\section*{Symmetry breaking and spin projection in a two-site Hubbard model}

\textbf{Conventions.} Sites $1,2$ carry one orbital each, with site energy zero. Two electrons are present, one $\uparrow$ and one $\downarrow$ unless stated. The hopping amplitude is $t>0$, the on-site repulsion is $U\ge 0$, and spin is in units of $\hbar$:
\begin{equation}
H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i}n_{i\uparrow}n_{i\downarrow}.
\end{equation}
The basis is $|ij\rangle=c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}|0\rangle$: the first label is the site of the $\uparrow$ electron, the second that of the $\downarrow$ electron. A state is $\sum_{ij}\psi_{ij}|ij\rangle$.

\subsection*{Problem 1. Spin sectors and lowest eigenvalue}
Separate the four basis states by total spin and find the ground-state energy.

\textbf{Solution.} Each hop changes one label, with amplitude $-t$ and no extra sign. The raising operator gives
\begin{equation}
S^+\sum_{ij}\psi_{ij}|ij\rangle=\sum_{ij}\psi_{ij}\,c^\dagger_{i\uparrow}c^\dagger_{j\uparrow}|0\rangle ,
\end{equation}
which vanishes if and only if $\psi_{12}=\psi_{21}$. A state with $S_z=0$ that $S^+$ annihilates has $S=0$. The singlets are therefore spanned by
\begin{equation}
|C\rangle=\frac{|12\rangle+|21\rangle}{\sqrt2},\quad
|I\rangle=\frac{|11\rangle+|22\rangle}{\sqrt2},\quad
|D\rangle=\frac{|11\rangle-|22\rangle}{\sqrt2}.
\end{equation}
The orthogonal state $|T\rangle=(|12\rangle-|21\rangle)/\sqrt2$ is the triplet. Acting with $H$,
\begin{equation}
H|T\rangle=0,\quad H|D\rangle=U|D\rangle,\quad H|C\rangle=-2t|I\rangle,\quad H|I\rangle=U|I\rangle-2t|C\rangle .
\end{equation}
The block of $|C\rangle,|I\rangle$ has the characteristic equation $E^2-UE-4t^2=0$. Its lower root is negative, while the other three eigenvalues are non-negative, so
\begin{equation}
E_0=\frac{U-\sqrt{U^2+16t^2}}{2}. \label{eq:exact}
\end{equation}
By the variational principle, every normalised trial state in this space has $\langle H\rangle\ge E_0$.

\subsection*{Problem 2. Energy of the unrestricted determinant}
Give the two spins different orbitals,
\begin{equation}
a=(\cos\theta,\sin\theta)\ \text{for}\ \uparrow,\qquad b=(\sin\theta,\cos\theta)\ \text{for}\ \downarrow,\qquad 0\le\theta\le\pi/2 .
\end{equation}
Find the energy in terms of the overlap $s=\langle a|b\rangle=\sin2\theta$, and show that no other determinant with one $\uparrow$ and one $\downarrow$ electron gets below the minimum of this family.

\textbf{Solution.} The amplitudes are $\psi_{ij}=a_ib_j$. Each electron has hopping energy $-2t\sin\theta\cos\theta=-ts$. The probability of double occupancy is $2\sin^2\theta\cos^2\theta=s^2/2$. Hence
\begin{equation}
E(s)=-2ts+\frac{U s^2}{2},\qquad 0\le s\le1. \label{eq:uhf}
\end{equation}
Now take arbitrary normalised orbitals $a,b$, complex ones included. Let $m_a=|a_1|^2-|a_2|^2$ and $s_a=\sqrt{1-m_a^2}=2|a_1||a_2|$, and likewise for $b$. The hopping energy of each electron is at least $-ts_a$ or $-ts_b$. The repulsion is
\begin{equation}
\frac U2(1+m_am_b)=\frac U4\left(s_a^2+s_b^2\right)+\frac U4(m_a+m_b)^2 .
\end{equation}
Dropping the last square, which is non-negative, gives
\begin{equation}
\langle H\rangle\ \ge\ \tfrac12\left[E(s_a)+E(s_b)\right]\ \ge\ \min_{0\le s\le1}E(s).
\end{equation}

\subsection*{Problem 3. The Coulson--Fischer point}
Minimise $E(s)$ and test the stability of the restricted solution $s=1$, in which both spins share one orbital.

\textbf{Solution.} The derivative is $E'(s)=Us-2t$. For $U\le2t$ it is non-positive on the whole interval, so the minimum sits at $s=1$. For $U>2t$ it vanishes at $s_U=2t/U<1$, and $E''=U>0$ makes this the minimum:
\begin{equation}
E_{\min}=
\begin{cases}
E_R=-2t+U/2, & U\le2t,\\[2pt]
E_U=-2t^2/U, & U>2t.
\end{cases}
\end{equation}
The energy gained by breaking the symmetry is
\begin{equation}
E_R-E_U=\frac{(U-2t)^2}{2U}.
\end{equation}
For stability set $2\theta=\pi/2+\delta$, so that $s=\cos\delta$. Then
\begin{equation}
E=E_R+\frac{2t-U}{2}\,\delta^2+O(\delta^4).
\end{equation}
The curvature changes sign at $U=2t$. There the quartic term is $+t\delta^4/4$, so the minimum leaves $\delta=0$ continuously. Beyond this point the moment on site 1 obeys
\begin{equation}
\left(\langle n_{1\uparrow}\rangle-\langle n_{1\downarrow}\rangle\right)^2=\cos^22\theta=1-\frac{4t^2}{U^2}.
\end{equation}
Exchanging $a$ and $b$ reverses the moment at equal energy, so the broken-symmetry minimum is twofold.

\subsection*{Problem 4. Spin content and projection}
Find the triplet weight of the determinant $|\Phi\rangle$ of Problem 2, and the energy of its normalised singlet part.

\textbf{Solution.} Inserting the amplitudes,
\begin{equation}
|\Phi\rangle=\frac{1}{\sqrt2}\Big(|C\rangle+s|I\rangle+\cos2\theta\,|T\rangle\Big).
\end{equation}
The singlet and triplet weights are
\begin{equation}
w_S=\frac{1+s^2}{2},\qquad w_T=\frac{1-s^2}{2},\qquad \langle S^2\rangle=2w_T=1-s^2 .
\end{equation}
$H$ conserves total spin, so no cross terms arise, and the triplet has energy zero. Thus $E(s)=w_SE_P(s)$, and
\begin{equation}
E_P(s)=\frac{Us^2-4ts}{1+s^2}. \label{eq:proj}
\end{equation}
The projected state is half the sum of $|\Phi\rangle$ and the determinant with $a$ and $b$ exchanged. Its amplitude matrix has $\psi_{11}=\psi_{22}=s/2$ and $\psi_{12}=\psi_{21}=1/2$, with determinant $(s^2-1)/4$. A product $\psi_{ij}=a_ib_j$ has determinant zero. For $s<1$ the projected state is therefore no single determinant of Problem 2, and the lower bound found there does not restrict it.

\subsection*{Problem 5. Variation after projection}
Minimise $E_P(s)$ on $0\le s\le1$.

\textbf{Solution.} Differentiation gives
\begin{equation}
E_P'(s)=\frac{2\left(2ts^2+Us-2t\right)}{(1+s^2)^2}.
\end{equation}
The bracket increases with $s$ for $s\ge0$ and has one positive zero,
\begin{equation}
s_*=\frac{\sqrt{U^2+16t^2}-U}{4t}. \label{eq:sstar}
\end{equation}
Since $\sqrt{U^2+16t^2}\le U+4t$, this zero lies in the allowed interval, and it is the minimum. At a stationary point the ratio in \eqref{eq:proj} equals the ratio of the derivatives of numerator and denominator:
\begin{equation}
E_P(s_*)=U-\frac{2t}{s_*}=U-\frac{\sqrt{U^2+16t^2}+U}{2}=E_0 .
\end{equation}
The minimum is the eigenvalue \eqref{eq:exact} for every $U\ge0$. The reason is that $|C\rangle+s|I\rangle$ passes through the ground state of the $2\times2$ block at $s=s_*$.

The threshold has gone as well. At $s=1$ the slope is $E_P'(1)=U/2$, so with $s=\cos\delta$
\begin{equation}
E_P=E_R-\frac U4\,\delta^2+O(\delta^4),
\end{equation}
and the restricted state is unstable for any $U>0$.

\subsection*{Problem 6. Projection after variation}
Project the determinant that was optimised without projection. Compare its energy with $E_0$.

\textbf{Solution.} For $0<U\le2t$ the optimum is $s=1$, a pure singlet. Projection changes nothing, and the error stays
\begin{equation}
E_R-E_0=\frac{\sqrt{U^2+16t^2}-4t}{2}>0 .
\end{equation}
For $U>2t$, inserting $s_U=2t/U$ in \eqref{eq:proj} gives
\begin{equation}
E_{PU}=E_P(s_U)=-\frac{4t^2U}{U^2+4t^2}. \label{eq:pav}
\end{equation}
At $s_U$ the bracket in $E_P'$ equals $8t^3/U^2>0$, so $s_*<s_U$: the unprojected optimum has too large an overlap. Moreover $E_{PU}=E_U/w_S$ with $E_U<0$ and $w_S<1$. Together,
\begin{equation}
E_0<E_{PU}<E_U<E_R\qquad(U>2t).
\end{equation}
Expansion in $t/U$ yields
\begin{equation}
E_U=-\frac{2t^2}{U},\qquad E_0=-\frac{4t^2}{U}+\frac{16t^4}{U^3}+\dots,\qquad
E_{PU}-E_0=\frac{64t^6}{U^5}+\dots
\end{equation}
To leading order the broken-symmetry determinant has half the ground-state energy. Its triplet weight tends to $1/2$, and projection restores the missing half.

$U/t$ runs from 0 to 6 in the plot, which shows the restricted, unrestricted, projected and exact energies in units of $t$. For $0<U\le2t$ the first three coincide and lie above $E_0$. Beyond $U=2t$ they separate: the projected energy closes in on $E_0$, the unrestricted one stays visibly higher, and the restricted one rises past the triplet at $U=4t$.

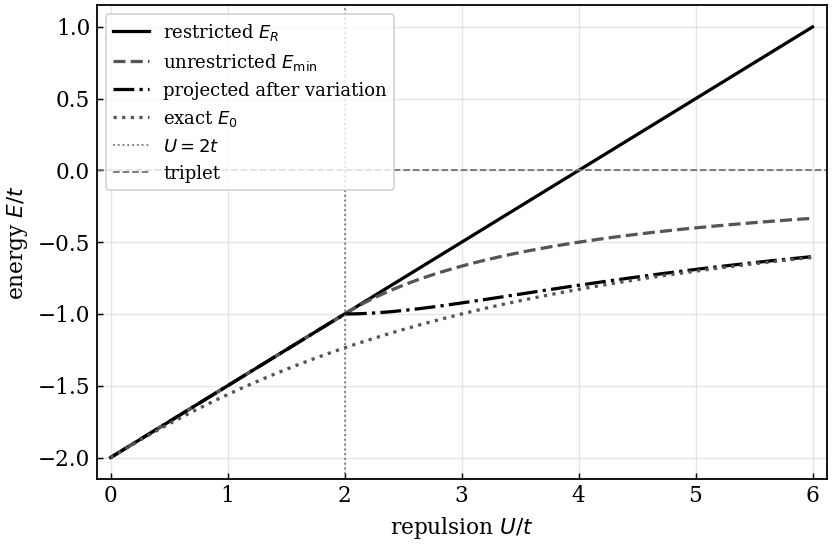

\subsection*{Problem 7. A model V--V dimer for monoclinic VO$_2$}
Represent the V--V dimer by two equivalent V sites with one orbital each and two electrons in total, isolated from the rest of the crystal. The assumed parameters are $t=$ 0.7 eV and $U=$ 4 eV. Decide whether the restricted determinant is stable, then find the energies and the singlet--triplet gap.

\textbf{Solution.} The ratio $U/(2t)$ is 2.86, above 1, so the restricted determinant is unstable. The overlaps follow from $s_U=2t/U$ and \eqref{eq:sstar}. The probability $d$ that both electrons sit on the same V is $s^2/2$ for a determinant and $s^2/(1+s^2)$ after projection.

\begin{center}
\begin{tabular}{lcccc}
State & $s$ & Energy (eV) & $\langle S^2\rangle$ & $d$\\
\hline
Restricted & 1 & 0.600 & 0 & 1/2\\
Unrestricted & 0.350 & −0.245 & 0.877 & 0.0612\\
Projected after variation & 0.350 & −0.437 & 0 & 0.109\\
Varied after projection & 0.315 & −0.441 & 0 & 0.0904
\end{tabular}
\end{center}

The parallel-spin determinant $c^\dagger_{1\uparrow}c^\dagger_{2\uparrow}|0\rangle$ has energy zero, since the Pauli principle blocks both hops and no site is doubly occupied. The restricted determinant lies above it and thus puts the singlet and the triplet in the wrong order. The gap of the model is
\begin{equation}
\Delta=E_T-E_0=\frac{\sqrt{U^2+16t^2}-U}{2},
\end{equation}
which is 0.441 eV. The unprojected difference $E_T-E_U=2t^2/U$ is 0.245 eV, a fraction 0.555 of the gap. Dividing it by the singlet weight $w_S=$ 0.561 gives $-E_{PU}=$ 0.437 eV, and reoptimising $s$ adds the remaining 4.79 meV.

In this model the antiparallel moments of the unrestricted solution belong to a mixture of singlet and triplet. The ground state is a singlet with $\langle n_{i\uparrow}\rangle=\langle n_{i\downarrow}\rangle$ on each V. These numbers rest on the assumed $t$ and $U$ and describe the isolated model dimer.